# Solubility product and closed yield of a binary film MX

## Question

A vessel at fixed temperature $T$ holds the gaseous carriers $\mathrm{MCl}_a$ and $\mathrm{XH}_b$ in hydrogen with hydrogen chloride. The solid compound MX can form as a film.

(a) Show that equilibrium between film and gas fixes the product of the two carrier pressures, and find this product $K_s$.

(b) Find the condition for a film to be present at equilibrium.

(c) Find the amount of film.

(d) Evaluate the results for a model of ZrC deposition from dilute $\mathrm{ZrCl_4}$ and $\mathrm{CH_4}$.

## Premises and conventions

1. The gas is ideal. Its temperature $T$ and volume $V$ are fixed. The volume of the solid is set to zero, so the chemical potential of the solid does not depend on pressure.
2. All M in the gas is in $\mathrm{MCl}_a$ and all X in the gas is in $\mathrm{XH}_b$. Each carrier molecule holds one atom of M or X.
3. The vessel exchanges $\mathrm{H_2}$ and HCl with a large reservoir at the same temperature. This holds their pressures at $g$ for $\mathrm{H_2}$ and $h$ for HCl. No M or X crosses the walls.
4. The one solid that can form is pure, stoichiometric, bulk MX. Surface and strain energies are left out.

The carrier pressures are $p_M$ and $p_X$, the standard pressure is $p^\circ$, and $R$ is the gas constant. Chemical potentials are molar. The inventories $M_0>0$ and $X_0>0$ are the pressures that the carriers would have if all M and all X in the vessel were gaseous. If the vessel holds $n_s$ moles of MX, the amount of film in pressure units is

$$y=\frac{n_sRT}{V}.$$

## Solution to (a): the solubility product

**Reaction.** Formation of one formula unit of MX from the carriers reads

$$\mathrm{MCl}_a+\mathrm{XH}_b+\frac{a-b}{2}\,\mathrm{H_2}\;\rightleftharpoons\;\mathrm{MX(s)}+a\,\mathrm{HCl}.$$

M and X balance at one atom each, and chlorine balances at $a$ atoms. Hydrogen balances because $b+(a-b)=a$. If $b>a$, the coefficient of $\mathrm{H_2}$ is negative, which means that hydrogen is released.

**Free energy of the reaction step.** The vessel and its reservoir together have fixed temperature and fixed volumes, and exchange no matter with the outside. Their total Helmholtz energy $A$ is therefore a minimum at equilibrium.

Let $d\xi$ moles of MX form. The vessel loses $d\xi$ moles of each carrier and gains $d\xi$ moles of solid. Its contents of $\mathrm{H_2}$ and HCl stay the same, because $g$, $h$, $T$ and $V$ are fixed. The reservoir thus receives $a\,d\xi$ moles of HCl and supplies $\frac{a-b}{2}d\xi$ moles of $\mathrm{H_2}$. At fixed temperature and volumes, $dA=\sum_i\mu_i\,dn_i$, which gives

$$\frac{dA}{d\xi}=\mu_{MX}+a\,\mu_{HCl}-\mu_M-\mu_X-\frac{a-b}{2}\,\mu_{H_2}.$$

Here $\mu_M$ and $\mu_X$ belong to the two carriers.

For each ideal gas, $\mu_i=\mu_i^\circ+RT\ln(p_i/p^\circ)$. For the solid, $\mu_{MX}=\mu_{MX}^\circ$. Collect the standard terms in the standard reaction Gibbs energy

$$\Delta G^\circ=\mu_{MX}^\circ+a\,\mu_{HCl}^\circ-\mu_M^\circ-\mu_X^\circ-\frac{a-b}{2}\,\mu_{H_2}^\circ .$$

Then

$$\frac{dA}{d\xi}=\Delta G^\circ+RT\left[a\ln\frac{h}{p^\circ}-\frac{a-b}{2}\ln\frac{g}{p^\circ}-\ln\frac{p_Mp_X}{(p^\circ)^2}\right].$$

**Definition of the product.** All terms except the last are fixed by $T$, $g$ and $h$. They can be gathered into one constant with the dimension of a squared pressure:

$$\boxed{K_s=(p^\circ)^2\left(\frac{h}{p^\circ}\right)^{a}\left(\frac{g}{p^\circ}\right)^{(b-a)/2}e^{\Delta G^\circ/RT}}$$

The derivative becomes

$$\frac{dA}{d\xi}=RT\ln\frac{K_s}{p_Mp_X}.$$

When film and gas coexist, $\xi$ can move in both directions. The minimum then requires a zero derivative, so

$$p_Mp_X=K_s .$$

This is the gas-phase solubility product. With the equilibrium constant $K=e^{-\Delta G^\circ/RT}$, the last factor of $K_s$ is $1/K$.

## Solution to (b): the condition for a film

**Element balances.** Each formula unit of film removes one molecule of each carrier. The total amounts of M and X are fixed, and the ideal gas law turns these balances into

$$p_M=M_0-y,\qquad p_X=X_0-y .$$

Neither pressure nor film amount can be negative. Hence $0\le y\le m$, where $m=\min(M_0,X_0)$.

**Free energy as a function of $y$.** Since $d\xi=V\,dy/(RT)$, the function $f(y)=[A(y)-A(0)]/V$ has the derivative

$$f'(y)=\frac{1}{RT}\frac{dA}{d\xi}=\ln\frac{K_s}{(M_0-y)(X_0-y)} .$$

Integration from $0$ to $y$ gives

$$f(y)=(M_0-y)\ln\frac{M_0-y}{M_0}+(X_0-y)\ln\frac{X_0-y}{X_0}+2y-y\ln\frac{M_0X_0}{K_s}.$$

To verify this, differentiate. The first two terms give $-\ln[(M_0-y)/M_0]-1$ and $-\ln[(X_0-y)/X_0]-1$. The term $2y$ cancels the two constants, and the remaining logarithms combine to $f'(y)$. Also $f(0)=0$, as required.

**Location of the minimum.** The second derivative is

$$f''(y)=\frac{1}{M_0-y}+\frac{1}{X_0-y}>0\qquad(0\le y<m).$$

So $f'$ increases strictly with $y$. As $y\to m$, at least one factor in the denominator of the logarithm tends to zero, and $f'\to+\infty$. The function $f$ is continuous up to $y=m$, because $u\ln u\to0$ as $u\to0^+$. The endpoint $y=m$ is therefore not the minimum. Two cases remain.

- If $M_0X_0\le K_s$, then $f'(0)\ge0$ and $f'(y)>0$ for every $y$ between $0$ and $m$. The minimum is at $y=0$, and there is no film.
- If $M_0X_0>K_s$, then $f'(0)<0$. Since $f'$ is continuous, increases strictly and ends at $+\infty$, it has one zero with $0<y<m$. This zero is the minimum, and a film is present.

Under the stated premises, the condition is both necessary and sufficient:

$$\boxed{\text{film at equilibrium}\iff M_0X_0>K_s}$$

At $M_0X_0=K_s$ the gas is saturated, but the amount of film is zero.

## Solution to (c): the closed yield

**Quadratic equation.** For $M_0X_0>K_s$, insert the balances into the solubility product:

$$(M_0-y)(X_0-y)=K_s .$$

Expansion gives

$$y^2-(M_0+X_0)\,y+M_0X_0-K_s=0 .$$

Its discriminant is

$$(M_0+X_0)^2-4M_0X_0+4K_s=(M_0-X_0)^2+4K_s .$$

Write $W=\sqrt{(M_0-X_0)^2+4K_s}$. The two roots are

$$y_\pm=\frac{M_0+X_0\pm W}{2}.$$

**Choice of root.** Because $K_s>0$, we have $W>|M_0-X_0|$. Consequently

$$y_+>\frac{M_0+X_0+|M_0-X_0|}{2}=\max(M_0,X_0),$$

which would make both carrier pressures negative. The other root obeys

$$y_-<\frac{M_0+X_0-|M_0-X_0|}{2}=\min(M_0,X_0).$$

It is positive because $(M_0+X_0)^2-W^2=4(M_0X_0-K_s)>0$. Hence $y_-$ is the minimum found in (b).

**Result.** The amount of film in pressure units is

$$\boxed{y=\begin{cases}\dfrac{M_0+X_0-\sqrt{(M_0-X_0)^2+4K_s}}{2}, & M_0X_0>K_s,\\ 0, & M_0X_0\le K_s.\end{cases}}$$

The second line is needed because the square-root expression turns negative for $M_0X_0<K_s$.

**Remaining gas.** Subtraction of $y$ from the inventories gives, when a film is present,

$$p_M=\frac{W+M_0-X_0}{2},\qquad p_X=\frac{W-M_0+X_0}{2}.$$

Their product is $[W^2-(M_0-X_0)^2]/4=K_s$, which confirms the solution.

**Two limits.** Multiply numerator and denominator of the first line by $M_0+X_0+W$:

$$y=\frac{2(M_0X_0-K_s)}{M_0+X_0+W}.$$

At the onset of deposition $K_s\to M_0X_0$ and $W\to M_0+X_0$. To first order in the excess product,

$$y\simeq\frac{M_0X_0-K_s}{M_0+X_0}.$$

In the opposite limit $K_s\to0$, $W\to|M_0-X_0|$ and $y\to\min(M_0,X_0)$. The scarcer element is then fully deposited.

**Dependence on $K_s$.** Differentiation at fixed inventories gives

$$\frac{\partial y}{\partial K_s}=-\frac{1}{W}<0 .$$

Since $K_s\propto h^a$ with $a>0$, added HCl lowers the yield. Setting $K_s=M_0X_0$ gives the HCl pressure at which the film vanishes:

$$h_{\max}=p^\circ\left[\frac{K\,M_0X_0}{(p^\circ)^2}\left(\frac{g}{p^\circ}\right)^{(a-b)/2}\right]^{1/a}.$$

## Solution to (d): model of ZrC deposition

For zirconium carbide $a=b=4$, and the reaction is

$$\mathrm{ZrCl_4+CH_4\rightleftharpoons ZrC(s)+4\,HCl}.$$

The hydrogen pressure cancels from $K_s$:

$$K_s=(p^\circ)^2\left(\frac{h}{p^\circ}\right)^4e^{\Delta G^\circ/RT}.$$

**Data.** The conditions and the model parameter are as follows.

| Quantity | Value | Status |
|---|---|---|
| $T$ | 1500 K | given |
| $p^\circ$ | 10⁵ Pa | convention |
| $g$ ($\mathrm{H_2}$) | 5 × 10⁴ Pa | given |
| $h$ (HCl) | 100 Pa | given |
| $M_0$ ($\mathrm{ZrCl_4}$) | 1 Pa | given |
| $X_0$ ($\mathrm{CH_4}$) | 1.5 Pa | given |
| $\Delta G^\circ$ at $T$ | 40 kJ/mol | assumed |

The results below belong to this model, because they rest on the assumed $\Delta G^\circ$.

**Film condition.** The equilibrium constant is $K=e^{-\Delta G^\circ/RT}=$ 0.0405. The solubility product is $K_s=$ 0.247 Pa². The inventory product is $M_0X_0=$ 1.50 Pa², which exceeds $K_s$. A film is present at equilibrium.

**Yield.** The square root is $W=$ 1.11 Pa, and the yield is

$y=$ **0.694 Pa**.

The remaining pressures are 0.306 Pa of $\mathrm{ZrCl_4}$ and 0.806 Pa of $\mathrm{CH_4}$. The film holds 69.4 percent of the zirconium and 46.2 percent of the carbon. Since $y/(k_BT)$ is the number of formula units per gas volume, the film contains 3.35 × 10¹³ formula units of ZrC per cm³ of gas.

**HCl limit.** With the same inventories, the film vanishes at $h_{\max}=$ 157 Pa. The given HCl pressure lies below this limit.

The plot below shows the film amount $y$ and the two carrier pressures against the buffered HCl pressure $h$, with $T=$ 1500 K, $M_0=$ 1 Pa, $X_0=$ 1.5 Pa and the assumed $\Delta G^\circ=$ 40 kJ/mol held fixed. At low $h$ nearly all the zirconium is in the film, and the yield then falls ever more steeply until it reaches zero at $h_{\max}$. Beyond this limit both carriers stay at their inventory pressures.

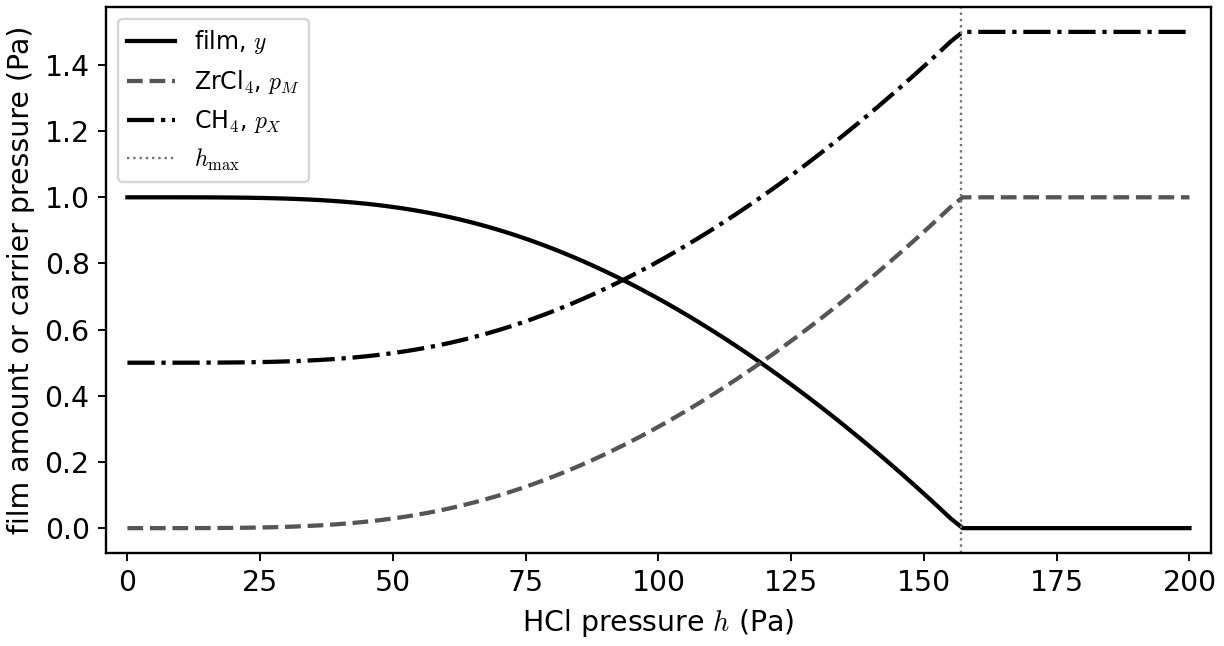

**Effect of the HCl buffer.** Suppose that the same vessel is sealed against the reservoir while all Zr and C are gaseous and the HCl pressure is $h$. A film amount $z$ then raises the HCl pressure to $h+4z$, and equilibrium requires

$$(M_0-z)(X_0-z)=K_s\left(1+\frac{4z}{h}\right)^4 .$$

On $0\le z\le m$ the left side falls from $M_0X_0$ to zero, while the right side rises from $K_s$. There is one solution, and it lies below the buffered yield $y$ because the right side exceeds $K_s$ for $z>0$. Numerically, $z=$ 0.669 Pa. For these inventories, sealing the vessel lowers the yield by 3.5 percent relative to the buffered value.